# Finger width of an SOI transistor with double-sided gate contacts

## Model and conventions

Total gate width $W$ is fixed and split into $N=W/w$ identical parallel fingers of width $w$. $N$ is treated as continuous until the end.

Per finger:

- gate resistance $R_f=aw+b$, with $a,b>0$;
- gate–source capacitance $C_f=cw+C_0$, with $c,C_0>0$; here $c$ is capacitance per width and $C_0$ the end capacitance;
- transconductance $g_m'w$ and output conductance $g_d'w$.

Premises: $R_f$ lies in series with all of $C_f$; $g_m'$ and $g_d'$ do not depend on $w$; feedback through $C_{gd}$, source resistance and the impedance of the wiring between fingers are set to zero. The output conductance then limits the power gain.

**Origin of $a$ and $b$.** Let the gate line have resistance $\rho$ per width and one contact of resistance $R_c$ at each end. Gate current of amplitude $I$ leaves evenly along the finger, half of it supplied from each end. At distance $x$ from the middle the line carries $Ix/w$. Equating dissipated powers gives

$$
R_f I^2=\int_{-w/2}^{w/2}\rho\left(\frac{Ix}{w}\right)^2dx+2R_c\left(\frac I2\right)^2
=I^2\left(\frac{\rho w}{12}+\frac{R_c}{2}\right).
$$

Hence $a=\rho/12$ and $b=R_c/2$. For sheet resistance $R_\square$ and gate length $L$, $\rho=R_\square/L$.

**Maximum frequency of oscillation.** Let the whole device have $R_g$, $C$, $g_m$ and $g_{ds}$. With peak phasors, input current $I$ puts $|V|=|I|/(\omega C)$ across the gate capacitance and delivers the power $|I|^2R_g/2$. A load that tunes out the drain susceptance and has conductance $G_L$ receives

$$
P_L=\frac{g_m^2|V|^2}{2}\,\frac{G_L}{(g_{ds}+G_L)^2},
$$

which is largest at $G_L=g_{ds}$. The largest power gain is therefore

$$
G=\frac{g_m^2}{4g_{ds}R_g\,\omega^2C^2}.
$$

Setting $G=1$ defines $f_{\max}$:

$$
f_{\max}=\frac{g_m}{4\pi C\sqrt{R_g g_{ds}}}=\frac{f_T}{2\sqrt{R_g g_{ds}}},\qquad f_T=\frac{g_m}{2\pi C}.
$$

## Attempt — WRONG

*This attempt contains an error. Its answer must not be used.*

1. Take one finger. Its cutoff frequency is
$$f_T=\frac{g_m'w}{2\pi(cw+C_0)}.$$

2. Its gate resistance is
$$R_g=aw+b.$$

3. The output conductance belongs to the device, $g_{ds}=g_d'W$, and is constant during the optimization. So
$$
f_{\max}^{\text{wrong}}=\frac{g_m'w}{4\pi(cw+C_0)\sqrt{(aw+b)\,g_d'W}}.
$$

4. Maximizing this means minimizing
$$F_\times(w)=(aw+b)\left(c+\frac{C_0}{w}\right)^2.$$
The logarithmic derivative vanishes when
$$
\frac{a}{aw+b}=\frac{2C_0}{w(cw+C_0)}
\quad\Longrightarrow\quad
acw^2-aC_0w-2bC_0=0.
$$

5. The positive root is the attempt's answer:
$$
w_\times=\frac{C_0+\sqrt{C_0^2+8bcC_0/a}}{2c}\qquad\textbf{(wrong)}.
$$

## Symptom

Keep $w$ and double $W$. The expression in step 3 falls by a factor $\sqrt2$.

Now build the doubled device from two identical devices in parallel. By symmetry each half takes half of the input power and delivers half of the output power. The power gain is unchanged at every frequency, so $f_{\max}$ is unchanged too.

The attempt contradicts this. Its $f_{\max}$ depends on $W$ at fixed $w$, although the model requires it not to.

## Faulty line

The fault is step 2, $R_g=aw+b$.

- That line describes one finger in isolation: $N=1$, total width $w$.
- Step 3 uses the output conductance of total width $W$.
- Holding $W$ fixed while $w$ varies requires $N=W/w$ fingers, whose resistances are in parallel.

The mended line is

$$
R_g=\frac{R_f}{N}=\frac{w(aw+b)}{W}.
$$

Step 1 survives, because $g_m$ and $C$ both scale with $N$ and the factor cancels in $f_T$.

## Mended derivation

At fixed $W$,

$$
g_m=g_m'W,\qquad g_{ds}=g_d'W,\qquad C=\frac{W}{w}(cw+C_0),\qquad R_g=\frac{w(aw+b)}{W}.
$$

Insertion gives

$$
f_{\max}=\frac{g_m'}{4\pi}\,\frac{\sqrt w}{(cw+C_0)\sqrt{g_d'(aw+b)}}.
$$

$W$ has cancelled, so the symptom is gone.

Maximizing $f_{\max}$ means minimizing

$$
F(w)=\frac{(cw+C_0)^2(aw+b)}{w}.
$$

Its logarithmic derivative is

$$
\frac{F'}{F}=\frac{2c}{cw+C_0}+\frac{a}{aw+b}-\frac1w .
$$

Over the common denominator the numerator is

$$
2cw(aw+b)+aw(cw+C_0)-(cw+C_0)(aw+b)=2acw^2+bcw-bC_0 .
$$

Therefore

$$
F'(w)=\frac{(cw+C_0)\,(2acw^2+bcw-bC_0)}{w^2}.
$$

For $w>0$ the quadratic rises steadily from the negative value $-bC_0$. It has one positive root, where $F'$ changes from negative to positive. That root is the minimum of $F$ and the maximum of $f_{\max}$:

$$
\boxed{\,w^*=\frac{\sqrt{b^2+8abC_0/c}-b}{4a}\,}
$$

**Limits.**

- For $b\to\infty$ at fixed $a$, $c$, $C_0$: $w^*\to C_0/c$.
- For $b\to0$: $w^*/\sqrt b\to\sqrt{C_0/(2ac)}$, so the best width tends to zero.

**Direction of the error.** Put $w=C_0/c$ into both quadratics. The mended one gives $2aC_0^2/c>0$; the attempt's gives $-2bC_0<0$. Hence

$$
w^*<\frac{C_0}{c}<w_\times .
$$

The slip makes the finger too wide for every positive $a,b,c,C_0$. At the true optimum, the end capacitance of a finger exceeds its width-proportional part $cw^*$.

**A single finger treated consistently.** With $N=1$ throughout, the output conductance is $g_d'w$, and the same $f_{\max}(w)$ results. The error comes from combining the resistance of one finger with the output conductance of the full width.

## Size of the error in a model SOI device

The total width is given as 20 µm. The device parameters are assumed, so the results belong to this model:

| Assumed parameter | Value |
|---|---:|
| Gate length $L$ | 45 nm |
| Gate sheet resistance $R_\square$ | 10 Ω per square |
| Contact resistance $R_c$, each end | 100 Ω |
| Capacitance per width $c$ | 1 fF/µm |
| End capacitance $C_0$, both ends together | 0.5 fF |
| Transconductance per width $g_m'$ | 1.2 mS/µm |
| Output conductance per width $g_d'$ | 0.4 mS/µm |

The double-sided contacts give $a=$ 18.5 Ω/µm and $b=$ 50 Ω. The dividing width is $C_0/c=$ 0.500 µm.

Both widths are now evaluated with the mended formulas at the same $W$:

| Quantity | Mended optimum $w^*$ | Attempt's width $w_\times$ |
|---|---:|---:|
| Finger width (µm) | 0.388 | 1.91 |
| $W/w$ | 51.5 | 10.5 |
| Total gate resistance $R_g$ (Ω) | 1.11 | 8.17 |
| Total capacitance $C$ (fF) | 45.8 | 25.2 |
| $f_T$ (GHz) | 83.5 | 151 |
| $f_{\max}$ (GHz) | 443 | 296 |

The attempt makes the finger too wide by a factor of 4.92. This costs 33.1 percent of the attainable $f_{\max}$.

The wider finger lowers the total capacitance and raises $f_T$, but it also raises $R_g$. Since

$$
\frac{f_{\max}(w_\times)}{f_{\max}(w^*)}=\frac{C(w^*)}{C(w_\times)}\sqrt{\frac{R_g(w^*)}{R_g(w_\times)}},
$$

the rise in resistance outweighs the fall in capacitance here.

The attempt also misstates the performance of its own layout. At $w_\times$, step 3 predicts 91.6 GHz instead of 296 GHz. The prediction is low by the factor $\sqrt{W/w_\times}=$ 3.23, because the parallel connection of the gate resistances was left out.

The attempt's curve peaks at $w_\times$, where the mended curve is already falling from its maximum at $w^*$. Both expressions for $f_{\max}$ are plotted against the finger width $w$ at fixed $W=$ 20 µm, with the assumed device parameters of the table. They meet only at $w=W$, where the device is a single finger.

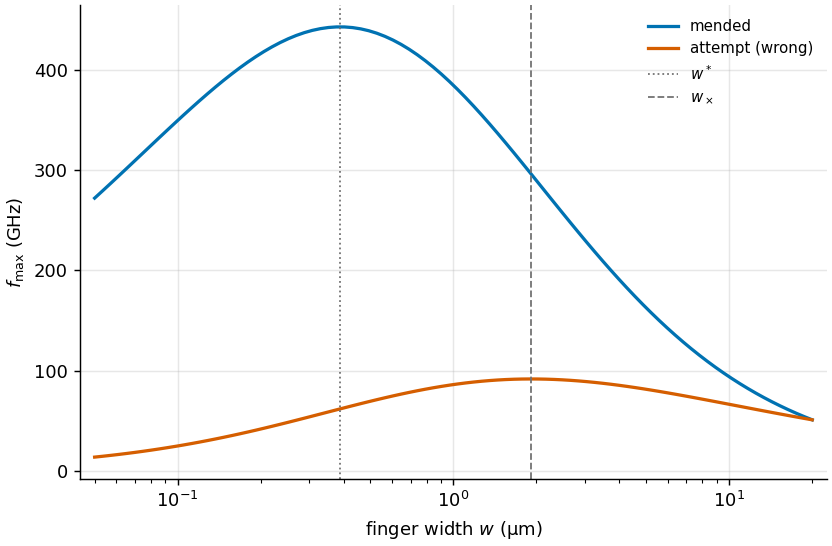

**Whole number of fingers.** $f_{\max}$ has a single maximum in $w$, and $w=W/N$ falls steadily with $N$. The best whole $N$ is thus one of the two integers next to $W/w^*$. Comparing them gives $N=$ 52, a finger width of 0.385 µm and $f_{\max}=$ 443 GHz.

## What the second contact changes

With a contact at one end, the line current rises linearly from zero at the far end to $I$ at the contact. The line contributes $\rho w/3$ and the contact $R_c$. Relative to the double-sided finger, $a\to4a$ and $b\to2b$, so $b/a$ is halved. Let $c$ and $C_0$ stay the same.

The optimum condition can be written as

$$
\frac ba=\frac{2w^{*2}}{C_0/c-w^*},
$$

whose right side increases with $w^*$ on $0<w^*<C_0/c$. Halving $b/a$ therefore narrows the best finger. In the model device it becomes 0.334 µm, with $f_{\max}=$ 296 GHz, against 0.388 µm and 443 GHz with contacts at both ends.